# Error bound of the additive surface-lifetime formula

## The claim

**Student:** A wafer of thickness $W$ has the same recombination velocity $S$ on both faces. The formula

$$\tau_a=\frac{W}{2S}+\frac{W^2}{\pi^2D}$$

adds a surface time to a diffusion time. What is it supposed to approximate, and how wrong can it be?

**Lecturer:** It approximates the surface lifetime $\tau_s$ of the slowest decay mode. Let $n(x,t)$ be the excess carrier density for $|x|\le W/2$. The diffusivity $D$, the bulk lifetime $\tau_b$ and the velocity $S>0$ are constants, and there is no field and no generation during the decay:

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{n}{\tau_b},\qquad D\frac{\partial n}{\partial x}=\mp S\,n\ \text{ at } x=\pm\frac W2 .$$

A mode $n=\varphi(x)\,e^{-t/\tau_b-t/\tau}$ obeys $-D\varphi''=\varphi/\tau$. The largest possible $\tau$ is $\tau_s$. The claim has three parts:

1. $\tau_a>\tau_s$ for every finite $S>0$.
2. The relative excess $\tau_a/\tau_s-1$ is at most 5.06 percent.
3. The largest excess occurs at $SW/(2D)$ = 2.55.

**Student:** Three parameters and one percentage. Why doesn't the bound depend on $W$ and $D$?

**Lecturer:** Because they can be scaled out. Put

$$z=\frac{2x}{W},\qquad b=\frac{SW}{2D},\qquad T=\frac{4D\tau_s}{W^2}.$$

With primes now meaning $d/dz$, the problem is

$$-\varphi''=\frac{\varphi}{T},\qquad \varphi'(\pm1)=\mp b\,\varphi(\pm1).$$

In the same unit of time, $W^2/(4D)$, the additive formula reads

$$T_a=\frac1b+\frac4{\pi^2},$$

since $\frac{W^2}{4D}\cdot\frac{2D}{SW}=\frac{W}{2S}$ and $\frac{W^2}{4D}\cdot\frac{4}{\pi^2}=\frac{W^2}{\pi^2D}$. The ratio $R=T_a/T=\tau_a/\tau_s$ therefore depends on $b$ alone.

## First derivation: solve the mode, then use concavity

**Student:** Then solve for $T$ and compare.

**Lecturer:** First, the sign of $T$. Multiplying the equation by $\varphi$ and integrating over the slab gives

$$\frac1T\int_{-1}^{1}\varphi^2dz=\int_{-1}^{1}\varphi'^2dz+b\left[\varphi(1)^2+\varphi(-1)^2\right]>0 .$$

So we may write $1/T=\theta^2$ with $\theta>0$. The even and odd parts of a solution each solve the problem, so it is enough to examine $\cos\theta z$ and $\sin\theta z$. The boundary condition gives

$$\text{even: }\ \theta\tan\theta=b,\qquad \text{odd: }\ \theta\cos\theta=-b\sin\theta .$$

**Student:** Both have infinitely many roots. Which one is the slowest mode?

**Lecturer:** The one with the smallest $\theta$. On $0<\theta<\pi/2$ the function $\theta\tan\theta$ rises continuously from 0 to infinity, so the even condition has exactly one root there. The odd condition has none for $0<\theta\le\pi/2$, because its left side is nonnegative and its right side is negative. Hence the slowest mode is even, with $0<\theta<\pi/2$ and $T=1/\theta^2$.

Now eliminate $b$ rather than $\theta$. From $1/b=\cot\theta/\theta$,

$$R=\theta^2\left(\frac{\cot\theta}{\theta}+\frac{4}{\pi^2}\right)=\theta\cot\theta+\frac{4\theta^2}{\pi^2}.$$

**Student:** That tends to 1 at $\theta\to0$ and at $\theta\to\pi/2$. Agreement at two ends says nothing about the middle. The curve could dip below 1.

**Lecturer:** Concavity excludes the dip. Use $u=\theta^2$ as the variable, and the partial-fraction expansion of the cotangent:

$$R(u)=1+\frac{4u}{\pi^2}-2\sum_{n=1}^{\infty}\frac{u}{n^2\pi^2-u},\qquad 0<u<\frac{\pi^2}{4}.$$

For $a=n^2\pi^2>u$,

$$\frac{d^2}{du^2}\,\frac{u}{a-u}=\frac{2a}{(a-u)^3}>0 .$$

Every term of the sum is strictly convex, and it enters with a minus sign. The remaining part of $R$ is linear. So $R(u)$ is strictly concave. A strictly concave function lies above its chord, and the chord between the two end values is the constant 1. Therefore $R>1$ for every finite $b>0$.

**Student:** That settles the sign of the error. For its size you will search numerically, and a search can land on the wrong peak.

**Lecturer:** A strictly concave function has at most one stationary point, and equal end values force one to exist inside. Since $u$ increases with $\theta$, the same point follows from

$$\frac{dR}{d\theta}=\cot\theta-\frac{\theta}{\sin^2\theta}+\frac{8\theta}{\pi^2}=0 .$$

Its root is $\theta_*$ = 1.1482. Substitution gives

- $b_*=\theta_*\tan\theta_*$ = 2.553,
- $R_*=\theta_*\cot\theta_*+4\theta_*^2/\pi^2$ = 1.0506.

Each $b$ between 0 and infinity corresponds to one $\theta$ between 0 and $\pi/2$, so this maximum over $\theta$ is the maximum over all $S$. The excess is 5.06 percent at its worst, and $b_*$ lies near $5/2$.

## Second derivation: inequalities without the tangent equation

**Student:** The first proof shows that the formula works, but the sum of two times still came from nowhere. Can you get the sum itself out of an argument?

**Lecturer:** Yes, from a variational bound. For this regular Sturm–Liouville problem, the smallest $1/T$ is the minimum of

$$\frac{\int_{-1}^{1}f'^2dz+b\,[f(1)^2+f(-1)^2]}{\int_{-1}^{1}f^2dz}.$$

Replacing a minimiser $f$ by $|f|$ leaves the quotient unchanged, so there is a nonnegative minimiser. Adding its mirror image gives a nonzero even mode with the same $T$. We can therefore work on $0\le z\le1$ with even functions:

$$T=\max_f\frac{\|f\|^2}{E[f]},\qquad \|f\|^2=\int_0^1f^2dz,\qquad E[f]=\|f'\|^2+b\,f(1)^2 .$$

### The additive formula as an upper bound

Split $f$ into its surface value and the rest, $f(z)=f(1)+v(z)$ with $v(1)=0$. Wirtinger's inequality for a function that vanishes at one end of the unit interval is

$$\|v\|\le\frac2\pi\|v'\|=\frac2\pi\|f'\| .$$

The triangle inequality, followed by the Cauchy–Schwarz inequality for two-component vectors, gives

$$\|f\|\le|f(1)|+\frac2\pi\|f'\|=\frac{1}{\sqrt b}\,\sqrt b\,|f(1)|+\frac2\pi\,\|f'\|,$$

$$\|f\|^2\le\left(\frac1b+\frac4{\pi^2}\right)\left(b\,f(1)^2+\|f'\|^2\right)=T_a\,E[f].$$

Hence $T\le T_a$. The two times add because Cauchy–Schwarz adds the squares of the two coefficients.

**Student:** That gives "not below". You claimed "strictly above".

**Lecturer:** Suppose equality held for the slowest mode $\varphi$. Equality in the triangle inequality needs $v$ to be a constant multiple of the constant $\varphi(1)$, or $\varphi(1)=0$. In the first case $v(1)=0$ forces $v=0$ when $\varphi(1)\ne0$. Then $\varphi$ is a nonzero constant, which violates $\varphi'(1)=-b\varphi(1)$. In the second case $\varphi(1)=\varphi'(1)=0$, and the differential equation makes $\varphi$ vanish everywhere. Neither is a mode, so $T<T_a$.

### Bounding the excess with moments

**Student:** An upper bound could still be far too high. Where does 5 percent come from without $\theta$?

**Lecturer:** From a lower bound on $T$. Let $g=Kf$ be the solution of

$$-g''=f,\qquad g'(0)=0,\qquad g'(1)=-b\,g(1).$$

The operator $K$ is symmetric and positive. Its eigenvalues are the even-mode times $T=T_1>T_2>\dots$, and its normalised eigenfunctions $\varphi_n$ form a complete set. Apply $K$ repeatedly to the constant function 1 and define

$$\mu_k=\int_0^1K^k1\,dz=\sum_n c_n^2T_n^k,\qquad c_n=\int_0^1\varphi_n\,dz .$$

With $\beta=1/b$, two integrations for each application give

$$K1=\beta+\frac{1-z^2}{2},$$

$$K^21=\beta^2+\frac{5\beta}{6}+\frac5{24}-\left(\frac\beta2+\frac14\right)z^2+\frac{z^4}{24}.$$

Symmetry of $K$ gives $\mu_2=\int_0^1(K1)^2dz$ and $\mu_3=\int_0^1(K1)(K^21)\,dz$. Thus

$$\mu_1=\beta+\frac13,\qquad \mu_2=\beta^2+\frac{2\beta}3+\frac2{15},$$

$$\mu_3=\beta^3+\beta^2+\frac{17\beta}{45}+\frac{17}{315}.$$

Because $T_n\le T$ for every $n$, we have $\mu_3\le T\mu_2$. Therefore

$$R=\frac{\beta+4/\pi^2}{T}\le U(\beta)=\left(\beta+\frac4{\pi^2}\right)\frac{\mu_2}{\mu_3}.$$

**Student:** Now you must maximise $U$. I repeat my objection about the wrong peak.

**Lecturer:** As $\beta\to\infty$, $U\to1$. At $\beta=0$, $U$ = 1.0013. Take a level $M$ above both values. The equation $U=M$ is the cubic

$$\left(\beta+\frac4{\pi^2}\right)\mu_2-M\mu_3=0 .$$

Its leading coefficient $1-M$ is negative, and so is its constant term. Four coefficients with negative first and last members change sign at most twice. By Descartes' rule, the cubic has at most two positive roots. Two separate peaks above the end values would make some level occur more than twice, so $U$ has a single peak there. Its height is 1.0510. The excess of $\tau_a$ is thus bounded by 5.10 percent for every $S$, and no transcendental equation was solved.

**Student:** That is slightly higher than the first answer. Perhaps the true maximum is much lower.

**Lecturer:** Then bound $R$ from below as well. Removing the nonnegative term $b f(1)^2$ from $E[f]$ cannot raise any eigenvalue $1/T_n$, by the min–max theorem. Without that term the even modes are $\cos m\pi z$ with $m=0,1,2,\dots$, and the second eigenvalue is $\pi^2$. Hence $T_2\le t$ with $t=1/\pi^2$.

For $n\ge2$ the factor $T-T_n$ is positive and $T_n-t$ is not positive. For $n=1$ the first factor is zero. So

$$\sum_nc_n^2\,T_n\,(T-T_n)(T_n-t)\le0,$$

$$T\,(\mu_2-t\mu_1)\le\mu_3-t\mu_2 .$$

Comparing coefficients of each power of $\beta$ shows $\mu_2>t\mu_1$, so the bracket on the left is positive. It follows that

$$R\ge L(\beta)=\left(\beta+\frac4{\pi^2}\right)\frac{\mu_2-t\mu_1}{\mu_3-t\mu_2}.$$

At $b=5/2$, which is $\beta=2/5$, this gives $L$ = 1.0505. The largest excess therefore lies between 5.05 and 5.10 percent.

**Student:** And the position of the worst case?

**Lecturer:** At the worst case $R$ is at least $L(2/5)$, so $U$ must be at least that large too. The cubic with $M=L(2/5)$ is nonnegative between its two positive roots and negative elsewhere on the positive axis. Those roots confine the worst case to values of $b$ between 2.13 and 3.19. The second route encloses both the height and the position of the maximum, and the first route's values lie inside the enclosure.

## A wafer with unpassivated faces

**Student:** Put a wafer in. I have one 775 µm thick, silicon, with unpassivated faces.

**Lecturer:** Treat it as a uniform slab with an assumed diffusivity of 30 cm²/s. For the unpassivated faces assume $S$ = 10000 cm/s, and for comparison a second slab with an assumed $S$ = 100 cm/s. The middle row below uses the worst-case velocity $S_*=2Db_*/W$. The results belong to this model.

| $S$ (cm/s) | $b$ | $\tau_s$ (µs) | $\tau_a$ (µs) | excess (percent) |
|---|---|---|---|---|
| 100 | 0.129 | 404 | 408 | 0.856 |
| 1980 | 2.55 | 38.0 | 39.9 | 5.06 |
| 10000 | 12.9 | 23.5 | 24.2 | 2.66 |

**Student:** The decay I record also contains the bulk lifetime. Does that make the error worse?

**Lecturer:** No. The mode decays with $1/\tau_{\rm eff}=1/\tau_b+1/\tau_s$. Replacing $\tau_s$ by $\tau_a=R\tau_s$ multiplies $\tau_{\rm eff}$ by

$$\frac{R(\tau_s+\tau_b)}{R\tau_s+\tau_b}.$$

For $R>1$ and finite $\tau_b>0$ this factor lies between 1 and $R$.

**Student:** Then if I know $\tau_s$ and solve the additive formula for $S$, my $S$ is also good to 5 percent.

**Lecturer:** That does not follow, because the solution subtracts two times. Let $S_a$ be the velocity obtained from

$$\frac{W}{2S_a}=\tau_s-\frac{W^2}{\pi^2D},$$

with $\tau_s$ and $D$ free of error. The right side is positive because $\theta<\pi/2$. In scaled variables,

$$\frac{S_a}{S}=\frac{1/b}{T-4/\pi^2}=\frac{\theta\cot\theta}{1-4\theta^2/\pi^2}.$$

Insert the product expansions of cosine and sine. The first cosine factor cancels the denominator, which leaves

$$\frac{S_a}{S}=\prod_{n=1}^{\infty}\frac{1-4\theta^2/[(2n+1)^2\pi^2]}{1-\theta^2/(n^2\pi^2)} .$$

Since $4/(2n+1)^2<1/n^2$, every factor exceeds 1 and grows with $\theta$. The ratio thus rises from 1 at $\theta\to0$ to its limit $\pi^2/8$ at $\theta\to\pi/2$. The inferred velocity is too high, by up to 23.4 percent as $S\to\infty$. For the assumed unpassivated faces it is too high by 19.3 percent.

How does the error of the inferred velocity compare with that of the lifetime as $S$ grows? The plot shows the relative excesses $\tau_a/\tau_s-1$ and $S_a/S-1$ against $b=SW/(2D)$, the only parameter on which they depend. The lifetime error peaks at 5.06 percent at $b_*$ and then falls back towards zero, while the velocity error keeps rising towards its limit of 23.4 percent.

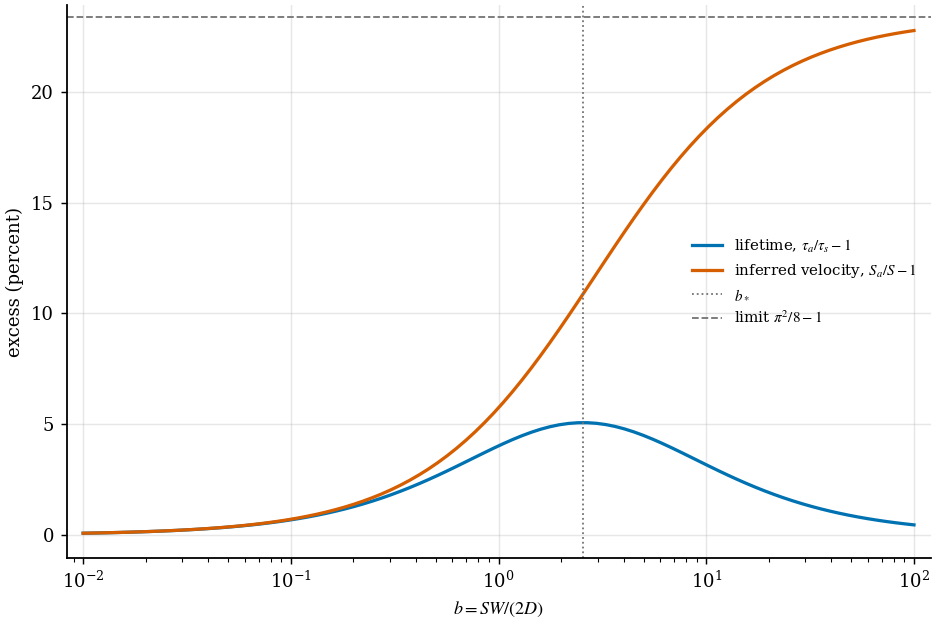

## What each route assumes

**Student:** Which premises do the two proofs share, and where do they part?

**Lecturer:** They share the model: one-dimensional diffusion, constant $D$ and $\tau_b$, no field, equal and constant $S>0$ on both faces, and a surface lifetime defined by the slowest mode.

**The first route** assumes in addition:

- the explicit cosine and sine solutions, which rest on constant $D$;
- the partial-fraction expansion of the cotangent, for the concavity;
- a numerical root, for the height and position of the maximum.

**The second route** assumes in addition:

- the variational principle and the complete set of modes of a regular, symmetric Sturm–Liouville problem;
- the inequalities of Wirtinger and Cauchy–Schwarz, for the upper bound on $\tau_s$;
- the min–max theorem and three moments, for the enclosure of the largest excess.

**Student:** If $D$ varies through the thickness, does anything survive?

**Lecturer:** The one-sided bound does. Let $D(x)$ be even in $x$, with $D(x)\ge D_0>0$, and keep the other premises. The slowest mode can again be taken even. In the variational quotient, $\int D(x)\,(df/dx)^2dx\ge D_0\int(df/dx)^2dx$, so the same chain of inequalities gives

$$\tau_s\le\frac{W}{2S}+\frac{W^2}{\pi^2D_0}.$$

The bound on the excess used the moments for constant $D$, so this argument does not carry it over.